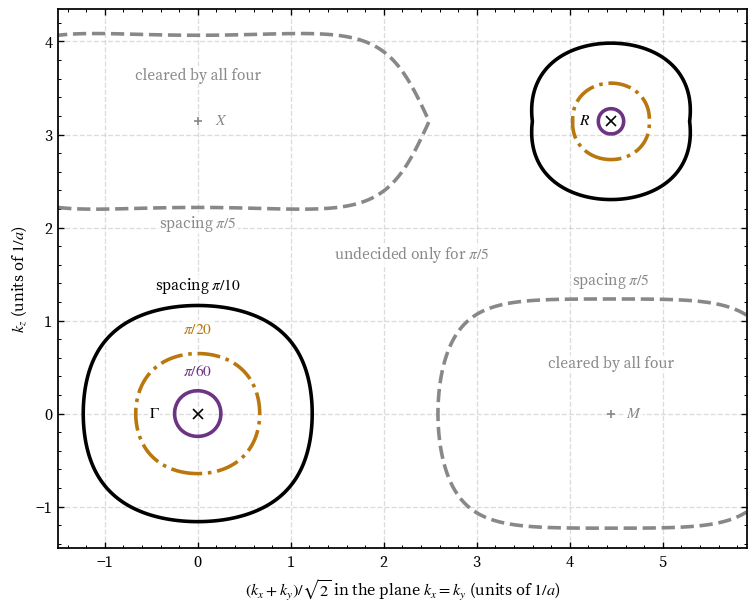

**Figure 1. Where a second-to-third band crossing can hide.** Contours of the gap between the second and third bands of a four-site tight-binding model in space group 198, in the plane $k_x=k_y$ ($a$, lattice constant; one spin component, no spin-orbit coupling). On each contour the gap equals the clearance threshold $\sqrt3\,h\times0.90$ eV for a cubic grid of spacing $h/a$. Solid and dash-dotted contours enclose regions below threshold; the grey dashed contours ($h=\pi/5$) bound regions above it. Black crosses mark the nodes at $\Gamma$ and $R$.

The middle gap closes at $\Gamma$ and $R$, where symmetry enforces a threefold and a fourfold degeneracy. Away from these two points, crossings are excluded by combining the gaps computed on a grid with a limit on how much the gap can change between grid points. For the hopping parameters used here, no band energy changes by more than 0.90 eV per $1/a$ of wave vector, so the gap changes at most twice as fast. A sufficiently large gap at one grid point therefore rules out a crossing anywhere in its neighbourhood. With the coarsest grid, the undecided region still runs continuously from $\Gamma$ to $R$ (Fig. 1). Halving the spacing breaks this connection, leaving one closed black contour around each node. On the full three-dimensional grid with $h=\pi/60$, every undecided region lies within $0.291/a$ of $\Gamma$ or $R$, which rules out middle-gap nodes throughout the rest of the zone.

The surviving regions shrink as nodes require. Around $R$, the orange and purple contours have radii of about 0.42 and 0.14 (in $1/a$), at gaps of 0.245 and 0.082 eV. Both ratios give an opening rate of about 0.6 eV per $1/a$, as expected for a gap that grows linearly from zero. A small residual gap would instead make the contour vanish at a finite spacing. The relative sizes of the two purple circles also distinguish the nodes. At $\Gamma$ the gap opens between a descending band and one that is flat to first order, whereas at $R$ bands of opposite slope separate; the two nodes share the same band speed, so the difference in circle size comes from this relative motion. Inside balls of radius $0.4/a$ around the nodes, sampling along 1500 directions found no additional crossing, although this is not a proof for the interiors. Nor does topology demand one: the Berry charges, $-2$ at $\Gamma$ and $+2$ at $R$, already cancel.